## The van der Waals fluid: comments beside the critical constants, the reduced equation and the spinodal

Each comment is headed by the line of the derivation to which it belongs.

### 1. Beside "$P=\dfrac{RT}{V-b}-\dfrac{a}{V^2}$"

The premises are these. $P$ is the pressure, $V$ the molar volume, $T$ the absolute temperature and $R$ the gas constant. The parameters $a>0$ and $b>0$ depend on neither $T$ nor $V$. The fluid is a pure substance, and its uniform states have $V>b$ and $T>0$.

The equation of state fixes how the molar Helmholtz energy $F$ depends on volume. Integrating $P=-(\partial F/\partial V)_T$ gives

$$F(T,V)=f(T)-RT\ln\frac{V-b}{V_0}-\frac{a}{V},$$

where $V_0$ is a fixed reference volume. The function $f(T)$ is left open by the equation of state. It cancels whenever two states at the same temperature are compared, and no other comparison is made below.

One more premise is needed for stability: when the fluid divides into two parts, their Helmholtz energies add, with no term for the interface.

### 2. Beside "a stable uniform state requires $(\partial P/\partial V)_T\le0$"

The condition follows from a minimum of $F$. Hold one mole at fixed temperature and fixed total volume $V$, so that equilibrium minimises the total Helmholtz energy. Let half of the mole expand to molar volume $V+\delta$ and the other half shrink to $V-\delta$. The total volume is unchanged, and a Taylor expansion gives

$$\Delta F=\tfrac12F(V+\delta)+\tfrac12F(V-\delta)-F(V)=\tfrac12\,\frac{\partial^2F}{\partial V^2}\,\delta^2+O(\delta^4)
=-\tfrac12\left(\frac{\partial P}{\partial V}\right)_T\delta^2+O(\delta^4).$$

If $(\partial P/\partial V)_T>0$, a small enough $\delta$ lowers the energy, and the uniform state is unstable.

If $(\partial P/\partial V)_T<0$ at $V$, then by continuity $F$ is strictly convex on some interval around $V$. Every division into parts whose molar volumes lie in that interval then raises $F$, whatever the amounts of the two parts. The state is locally stable.

The spinodal is the boundary between the two cases, $(\partial P/\partial V)_T=0$.

### 3. Beside "differentiate and set to zero"

The derivative can be arranged so that its sign is visible:

$$\left(\frac{\partial P}{\partial V}\right)_T=-\frac{RT}{(V-b)^2}+\frac{2a}{V^3}
=-\frac{R}{(V-b)^2}\,\bigl[T-T_s(V)\bigr],\qquad T_s(V)=\frac{2a(V-b)^2}{RV^3}.$$

The factor in front of the bracket is negative for every allowed $V$. A uniform state is therefore locally stable when its temperature lies above $T_s(V)$ and unstable when it lies below. The curve $T=T_s(V)$ is the spinodal in the plane of volume and temperature.

### 4. Beside "the critical point is the top of this curve"

Differentiating $T_s$ gives

$$\frac{dT_s}{dV}=\frac{2a}{R}\,\frac{(V-b)(3b-V)}{V^4}.$$

For $V>b$ this is positive up to $V=3b$ and negative beyond. So $T_s$ climbs from zero at $V=b$ to a single maximum at $V=3b$, then falls back towards zero as $V\to\infty$. The height of the maximum is

$$T_s(3b)=\frac{2a\,(2b)^2}{R\,(3b)^3}=\frac{8a}{27Rb}.$$

Why is this the critical temperature? Compare the three ranges of $T$.

- **Above the maximum**, $T>T_s(V)$ for every $V$. Then $F$ is strictly convex in $V$ over its whole range, and any division into parts of different molar volume raises it.
- **At the maximum**, $\partial^2F/\partial V^2$ vanishes at the one volume $V=3b$ and is positive elsewhere. The slope $\partial F/\partial V$ still increases strictly, so $F$ remains strictly convex and no division lowers it.
- **Below the maximum**, there is an interval of $V$ in which $T<T_s(V)$. Uniform states in that interval lower their energy by dividing.

The critical temperature is the lowest temperature at which no uniform state can lower its Helmholtz energy by separating into two parts. Hence

$$V_c=3b,\qquad RT_c=\frac{8a}{27b},$$

and the equation of state supplies the pressure:

$$P_c=\frac{8a/(27b)}{2b}-\frac{a}{9b^2}=\frac{4a}{27b^2}-\frac{3a}{27b^2}=\frac{a}{27b^2}.$$

### 5. Beside "both the first and the second derivative vanish"

The second condition comes from the maximum of $T_s$. Along the spinodal, $(\partial P/\partial V)_T$ is zero at every point, so its total derivative along the curve is zero as well:

$$\frac{\partial^2P}{\partial V^2}+\frac{\partial^2P}{\partial T\,\partial V}\,\frac{dT_s}{dV}=0,\qquad
\frac{\partial^2P}{\partial T\,\partial V}=-\frac{R}{(V-b)^2}\neq0 .$$

On the spinodal, therefore, $\partial^2P/\partial V^2=0$ holds exactly where $dT_s/dV=0$, which is at $V=3b$.

The pair of conditions can also be solved directly. They read

$$\frac{RT}{(V-b)^2}=\frac{2a}{V^3},\qquad \frac{RT}{(V-b)^3}=\frac{3a}{V^4}.$$

Dividing the first by the second gives $V-b=\tfrac23V$, so again $V=3b$. The division is allowed because both sides of each equation are positive.

### 6. Beside "three volumes merge into one"

Multiply $P_c-P(T_c,V)$ by $V^2(V-b)$, which is positive in the allowed range. With $RT_c=8bP_c$, $a=27b^2P_c$ and hence $ab=27b^3P_c$,

$$V^2(V-b)\,\bigl[P_c-P(T_c,V)\bigr]=P_cV^3-(P_cb+RT_c)V^2+aV-ab$$
$$=P_c\,\bigl(V^3-9bV^2+27b^2V-27b^3\bigr)=P_c\,(V-3b)^3 .$$

The cubic has a triple root at $V_c$. The critical isotherm is consequently

$$P(T_c,V)=P_c-\frac{P_c\,(V-3b)^3}{V^2(V-b)} .$$

Its pressure exceeds $P_c$ for $V<V_c$ and is below $P_c$ for $V>V_c$. The horizontal tangent at the critical point is thus an inflection and no extremum.

### 7. Beside "$Z_c=3/8$"

The critical compressibility factor is

$$Z_c=\frac{P_cV_c}{RT_c}=\frac{a}{27b^2}\cdot3b\cdot\frac{27b}{8a}=\frac38 .$$

Both parameters cancel. The three constants $P_c$, $V_c$, $T_c$ are built from two parameters, so one relation among them must remain, and this is it. Any two of the constants determine $a$ and $b$, and the third then follows. If $T_c$ and $P_c$ are the chosen pair, $RT_c/P_c=8b$ gives

$$b=\frac{RT_c}{8P_c},\qquad a=27b^2P_c=\frac{27\,(RT_c)^2}{64\,P_c}.$$

### 8. Beside "in reduced variables"

Define $P_r=P/P_c$, $T_r=T/T_c$ and $v_r=V/V_c$. The volume is scaled by $V_c=3b$, so the condition $V>b$ becomes $v_r>\tfrac13$. Insert $V=3bv_r$ and $RT=8aT_r/(27b)$:

$$P=\frac{8aT_r}{27b}\cdot\frac{1}{b(3v_r-1)}-\frac{a}{9b^2v_r^2}
=\frac{a}{27b^2}\left[\frac{8T_r}{3v_r-1}-\frac{3}{v_r^2}\right].$$

The prefactor is $P_c$. Dividing by it and rearranging,

$$\left(P_r+\frac{3}{v_r^2}\right)(3v_r-1)=8T_r .$$

Neither $a$, $b$ nor $R$ is left. Two van der Waals fluids with equal $T_r$ and $v_r$ therefore have equal $P_r$.

### 9. Beside "the spinodal is $T_r=(3v_r-1)^2/(4v_r^3)$"

Differentiate the reduced pressure at constant $T_r$:

$$\left(\frac{\partial P_r}{\partial v_r}\right)_{T_r}=-\frac{24T_r}{(3v_r-1)^2}+\frac{6}{v_r^3}=0
\quad\Longrightarrow\quad T_r=\frac{(3v_r-1)^2}{4v_r^3}.$$

Put this temperature back into the equation of state:

$$P_r=\frac{8}{3v_r-1}\cdot\frac{(3v_r-1)^2}{4v_r^3}-\frac{3}{v_r^2}
=\frac{2(3v_r-1)-3v_r}{v_r^3}=\frac{3v_r-2}{v_r^3}.$$

The two formulas together describe the spinodal with $v_r$ as the parameter. They hold for $v_r>\tfrac13$.

### 10. Beside "the curve has a liquid and a vapour branch"

Along the spinodal the derivatives with respect to the parameter are

$$\frac{dT_r}{dv_r}=\frac{3(3v_r-1)(1-v_r)}{4v_r^4},\qquad \frac{dP_r}{dv_r}=\frac{6(1-v_r)}{v_r^4}.$$

Both change sign at $v_r=1$ and nowhere else, which splits the curve in two.

| Branch | $v_r$ | $T_r$ | $P_r$ |
|---|---|---|---|
| liquid | from $\tfrac13$ up to 1 | rises from 0 to 1 | rises from $-27$ to 1 |
| vapour | from 1 to $\infty$ | falls from 1 to 0 | falls from 1 to 0 |

The values at $v_r=\tfrac13$ and at infinity are limits. For each $T_r$ between 0 and 1 there is one spinodal volume on each branch. Locally stable states with volumes below the liquid spinodal volume are called liquid, and those with volumes above the vapour spinodal volume are called vapour.

The quotient of the derivatives is the slope in the plane of temperature and pressure:

$$\frac{dP_r}{dT_r}=\frac{8}{3v_r-1}>0 .$$

On the liquid branch, a higher pressure therefore means a higher limiting temperature. At the critical point both branches arrive with the same slope, 4, and form a cusp.

### 11. Beside "at zero pressure the limit is $27T_c/32$"

On the spinodal, $P_r=0$ requires $3v_r=2$. This volume lies on the liquid branch, and the vapour branch has positive pressure throughout. The temperature there is

$$T_r=\frac{(2-1)^2}{4\,(2/3)^3}=\frac{27}{32}.$$

The same number follows without the spinodal formula. At zero pressure the equation of state becomes a quadratic,

$$8T_rv_r^2-9v_r+3=0,\qquad v_r^{\mp}=\frac{6}{9\pm\sqrt{81-96\,T_r}} .$$

Real roots require $T_r\le27/32$. To see which root is a liquid, solve the quadratic for the temperature and subtract the spinodal temperature at the same volume:

$$\frac{3(3v_r-1)}{8v_r^2}-\frac{(3v_r-1)^2}{4v_r^3}=\frac{(3v_r-1)(2-3v_r)}{8v_r^3}.$$

By comment 3 a positive difference means local stability. The smaller root, $v_r^-<\tfrac23$, is stable, and the larger one is unstable. On heating at zero pressure the liquid expands along $v_r^-$ until the two roots meet at $v_r=\tfrac23$. In the original variables the meeting point is $V=2b$, $RT=a/(4b)$.

The reduced temperature $T_r$ is plotted against the reduced volume $v_r$, once along the spinodal and once for the uniform states at $P_r=0$. The zero-pressure curve has its maximum, $T_r=27/32$, where it crosses the spinodal at $v_r=\tfrac23$. To the left of the crossing it lies above the spinodal, which is the locally stable liquid, and to the right it lies below, where the uniform states are unstable.

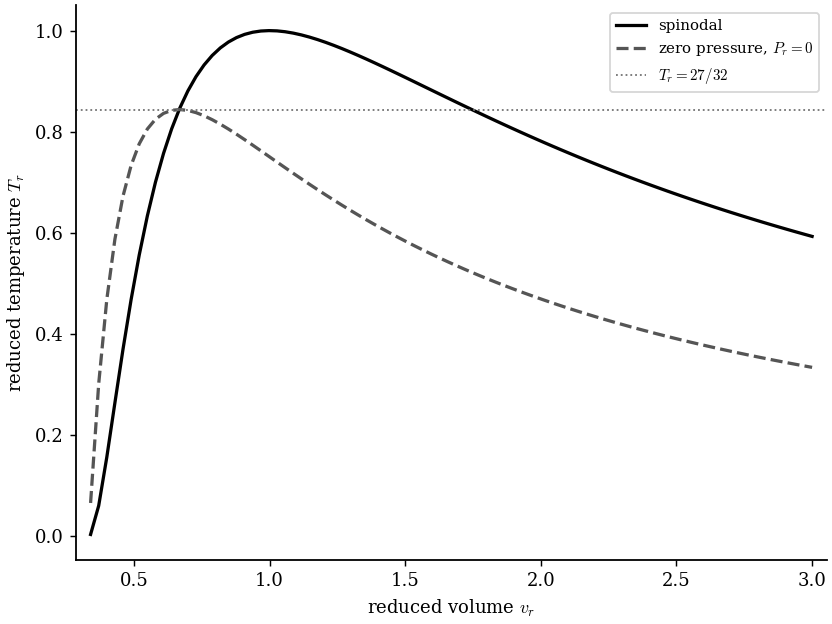

### 12. Beside "this liquid is superheated"

Local stability does not decide whether vapour would be preferred. That is settled by the chemical potential of the pure substance, $\mu=F+PV$. Take a temperature with $0<T_r<27/32$ and let $P$ approach zero from above.

The liquid volume tends to the finite zero-pressure root, so $\mu_{\text{liq}}$ tends to a finite value. On the vapour side, pressure falls steadily from its positive spinodal value to zero as $V\to\infty$. Each small positive pressure thus has one vapour volume $V_g$, and $V_g\to\infty$ as $P\to0$. In

$$\mu_{\text{vap}}=f(T)-RT\ln\frac{V_g-b}{V_0}-\frac{a}{V_g}+PV_g$$

the product $PV_g$ tends to $RT$ and $a/V_g$ tends to zero, while the logarithm grows without bound. So $\mu_{\text{vap}}\to-\infty$.

Below some positive pressure, then, $\mu_{\text{vap}}<\mu_{\text{liq}}$, and evaporation at fixed $T$ and $P$ lowers the Gibbs energy. The liquid is locally stable yet not the preferred phase, which is the meaning of superheated. As $P\to0$ its highest temperature tends to $27T_c/32$.

### 13. Beside "numbers for a model fluid"

Take a model van der Waals fluid with the assumed critical constants $T_c=$ 1920 K and $P_c=$ 10 MPa. The results below belong to this model. Comment 7 gives

- $b=$ 200 cm³/mol,
- $a=$ 10.8 Pa m⁶/mol²,
- $V_c=3b=$ 599 cm³/mol.

**The limit.** At zero pressure the liquid can be heated up to

$$T=\tfrac{27}{32}\,T_c,$$

which is 1620 K. Its molar volume there is $2b=$ 399 cm³/mol. The temperature rests on the assumed $T_c$ alone, whereas the volume also uses the assumed $P_c$.

**Below the limit, at 1600 K.** The discriminant $81-96\,T_r$ is 1.00, and the zero-pressure volumes are 359 and 449 cm³/mol. The smaller belongs to the locally stable liquid. At a pressure of 0.1 MPa the chemical potential of the liquid exceeds that of the vapour by 46.3 kJ/mol, so this liquid is superheated.

**Above the limit, at 1640 K.** The discriminant is −1.00, and no uniform state has zero pressure. The liquid branch of this isotherm ends on the spinodal at 0.823 MPa. At lower pressures the model has no liquid state at this temperature.